\paragraph{A wrong attempt.}

\textbf{Lecturer.} Your attempt is wrong; let us find where. Take atomic units and protons $a$, $b$ clamped a distance $R$ apart. At $R=20$ bohr we compare the triplet--singlet splitting $\Delta=E_T-E_S$ of H$_2$ with the Heitler--London value $\Delta_{\rm HL}$, built from uncorrelated $1s$ orbitals $\phi_a$, $\phi_b$.

\textbf{Student.} With $L=\gamma+\ln R$ and $\gamma$ Euler's constant, the leading terms are
\begin{equation}\label{lead}
\Delta_0=CR^{5/2}e^{-2R},\qquad
C=4\sqrt{\pi}\int_0^1 e^{-q}q^{3/2}(2-q)^{1/2}\,dq=1.6366,
\end{equation}
\begin{equation}
\Delta_{\rm HL,0}=\frac{4}{15}\left(\frac{14}{3}-L\right)R^3e^{-2R}.
\end{equation}
The distance is large, so I set
\begin{equation}\label{bad}
\Delta=\Delta_0,\qquad \Delta_{\rm HL}=\Delta_{\rm HL,0}\qquad\text{(wrong)}.
\end{equation}
This gives 1.24 × 10⁻¹⁴ and 9.91 × 10⁻¹⁵ hartree: Heitler--London lies 20\% below $\Delta_0$.

\paragraph{The symptom.}

\textbf{Lecturer.} Test that against the Heitler--London--Sugiura closed form, with $\operatorname{Ei}$ the exponential integral:
\begin{equation}
\begin{aligned}
\Delta_{\rm HL}&=\frac{2(QS_+^2-K)}{1-S_+^4},\qquad
S_\pm=\left(1\pm R+\frac{R^2}{3}\right)e^{\mp R},\\
Q&=\left(\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6}\right)e^{-2R},\\
K&=\frac{S_+^2}{R}-2S_+(1+R)e^{-R}
+\frac{e^{-2R}}{5}\left(\frac{25}{8}-\frac{23R}{4}-3R^2-\frac{R^3}{3}\right)\\
&\quad+\frac{6}{5R}\left[LS_+^2-2S_+S_-\operatorname{Ei}(-2R)+S_-^2\operatorname{Ei}(-4R)\right].
\end{aligned}
\end{equation}
It gives 7.97 × 10⁻¹⁵ hartree, contradicting your value for the same quantity.

\paragraph{The faulty line.}

\textbf{Student.} But surely what I dropped is exponentially smaller?

\textbf{Lecturer.} It carries the same exponential. Using $\operatorname{Ei}(-x)\sim-e^{-x}/x$,
\begin{equation}\label{next}
\Delta_{\rm HL}=\Delta_{\rm HL,0}+\left(5-\frac{8L}{5}\right)R^2e^{-2R}+O\!\left(R\ln R\;e^{-2R}\right).
\end{equation}
Apart from the logarithm, a term $R^2e^{-2R}$ is of order $R^{-1/2}$ relative to $\Delta_0$, and here $R^{-1/2}=0.224$. The faulty line is (\ref{bad}): it discards such terms on both sides of the comparison unexamined.

\paragraph{The mended derivation.}

\textbf{Student.} That convicts my Heitler--London value. It says nothing against $\Delta_0$.

\textbf{Lecturer.} Then we expand $\Delta$ formally through that order. Put $a$ and $b$ on the axis at $-R/2$ and $R/2$. The electrons have axial coordinates $z_i$, transverse vectors $\boldsymbol\rho_i$ and separation $r$. Define $z=(z_1+z_2)/2$, $\zeta=z_2-z_1$ and $\rho=|\boldsymbol\rho_1-\boldsymbol\rho_2|$.

From the real normalised spatial states form $\Phi=(\Psi_S+\Psi_T)/\sqrt2$, with electron 1 localised on $a$, and let $P$ exchange the electrons. Green's theorem on the half-space $\zeta>0$, where $\int\Psi_S\Psi_T\to1/2$, gives the flux through the median hypersurface:
\begin{equation}\label{flux}
\Delta\simeq4\int_{\zeta=0}(P\Phi)\,\partial_\zeta\Phi\;dz\,d^2\rho_1\,d^2\rho_2 .
\end{equation}
Write $\Phi=\phi_a(1)\phi_b(2)\chi$. At the separated-atom energy $-1$,
\begin{equation}
\left[-\tfrac12(\nabla_1^2+\nabla_2^2)+\mathbf n_1\cdot\nabla_1+\mathbf n_2\cdot\nabla_2+V\right]\chi=0,\qquad
V=\frac1R+\frac1r-\frac1{r_{1b}}-\frac1{r_{2a}},
\end{equation}
where the unit vectors $\mathbf n_1$, $\mathbf n_2$ point from $a$ to 1 and from $b$ to 2.

Between the nuclei set $d_a=R/2+z$, $d_b=R/2-z$ and $q=1-2|z|/R$. Near the axis the four orbitals in (\ref{flux}) multiply to
\begin{equation}
\frac{e^{-2R}}{\pi^2}e^{-\kappa(\rho_1^2+\rho_2^2)},\qquad
\kappa=\frac12\left(\frac1{d_a}+\frac1{d_b}\right)=\frac{2}{Rq(2-q)},
\end{equation}
so $\rho$ is of order $R^{1/2}$. At leading order $2\partial_\zeta\chi_0=V\chi_0$, with $\chi_0=1$ at $\zeta=Rq$, where one electron reaches its nucleus. On the hypersurface, for $Rq\gg\rho$,
\begin{equation}
\begin{aligned}
\chi_0^2&=\exp\left\{-\int_0^{Rq}\left[\frac1R+\frac{1}{\sqrt{\rho^2+\zeta^2}}-\frac{2}{Rq+\zeta}-\frac{2}{R(2-q)+\zeta}\right]d\zeta\right\}\\
&\simeq\frac{8\rho\,e^{-q}}{Rq(2-q)^2}.
\end{aligned}
\end{equation}

\textbf{Student.} Where could a correction of order $R^{-1/2}$ come from?

\textbf{Lecturer.} From the layer $\zeta\sim\rho$, where $\chi_0\propto\sqrt u$ with $u=r+\zeta$. Put $\chi=\chi_0(1+w)$, with $w\to0$ for $\zeta\gg\rho$. The Laplacians and the transverse parts of $\mathbf n_1$, $\mathbf n_2$ give
\begin{equation}
2\partial_\zeta w=\frac{\kappa\rho^2+B-1}{2ru},\qquad
w=\frac{1-\kappa\rho^2-B}{4u},
\end{equation}
where $B=\frac12(1/d_a-1/d_b)(\rho_1^2-\rho_2^2)$ is odd under $P$ and drops out of $\Phi P\Phi$. At $\zeta=0$ we also have $\partial_\zeta\ln\Phi\simeq1+1/(2\rho)$, so the integrand gains the factor $1+1/\rho-\kappa\rho/2$. The transverse Gaussians integrate to $\pi^2/\kappa^2$, and the two halves of the axis turn $dz$ into $R\,dq$:
\begin{equation}
\Delta\simeq8R^2e^{-2R}\int_0^1 q\,e^{-q}\left\langle\rho+1-\frac{\kappa\rho^2}{2}\right\rangle dq .
\end{equation}
The average has weight $\kappa\rho\,e^{-\kappa\rho^2/2}\,d\rho$. Its first term, $\langle\rho\rangle=\sqrt{\pi/(2\kappa)}$, reproduces (\ref{lead}).

\textbf{Student.} And the second adds $8(1-2/e)R^2e^{-2R}$, which is 29\% of $\Delta_0$ here!

\textbf{Lecturer.} The third cancels it, because $\langle\kappa\rho^2/2\rangle=1$. Hence
\begin{equation}
\Delta=CR^{5/2}e^{-2R}\left[1+o(R^{-1/2})\right],\qquad R\to\infty .
\end{equation}

\paragraph{The size of the error.}

\textbf{Student.} So half of (\ref{bad}) was right.

\textbf{Lecturer.} It holds through order $R^{-1/2}$, by a cancellation you had not checked. We have not bounded the remainder at 20 bohr, so our comparison is with the asymptote $\Delta_0$, not with $\Delta$ itself.

Your ratio $\Delta_{\rm HL}/\Delta_0$ was 0.797. The $R^2$ term of (\ref{next}) lowers it to 0.699, more than half the way to the closed-form value 0.641. You overestimated the Heitler--London splitting by 24\%, and it lies 36\% below $\Delta_0$, not 20\%.

Restoring the $R^2$ term of (\ref{next}) matters at other distances too, as the plot of $\Delta_{\rm HL}/\Delta_0$ against $R$ shows for your leading term, the two-term expansion and the closed form. Beyond the marked $R=20$ bohr the two-term curve closes in on the closed form, while yours stays visibly too high. All three fall through zero, yours only at 60 bohr, so at large distance Heitler--London does not even have the sign of $\Delta_0$.

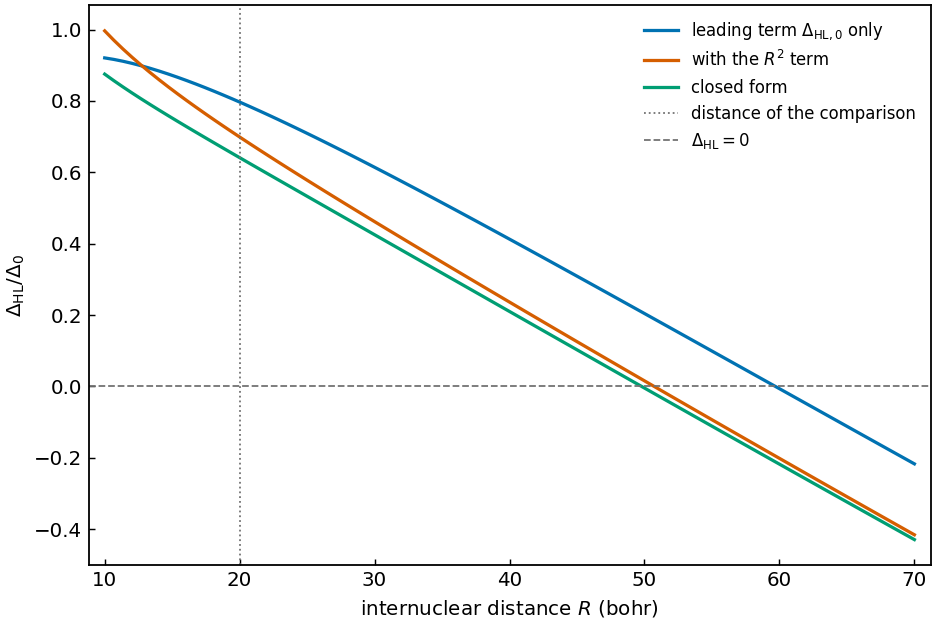

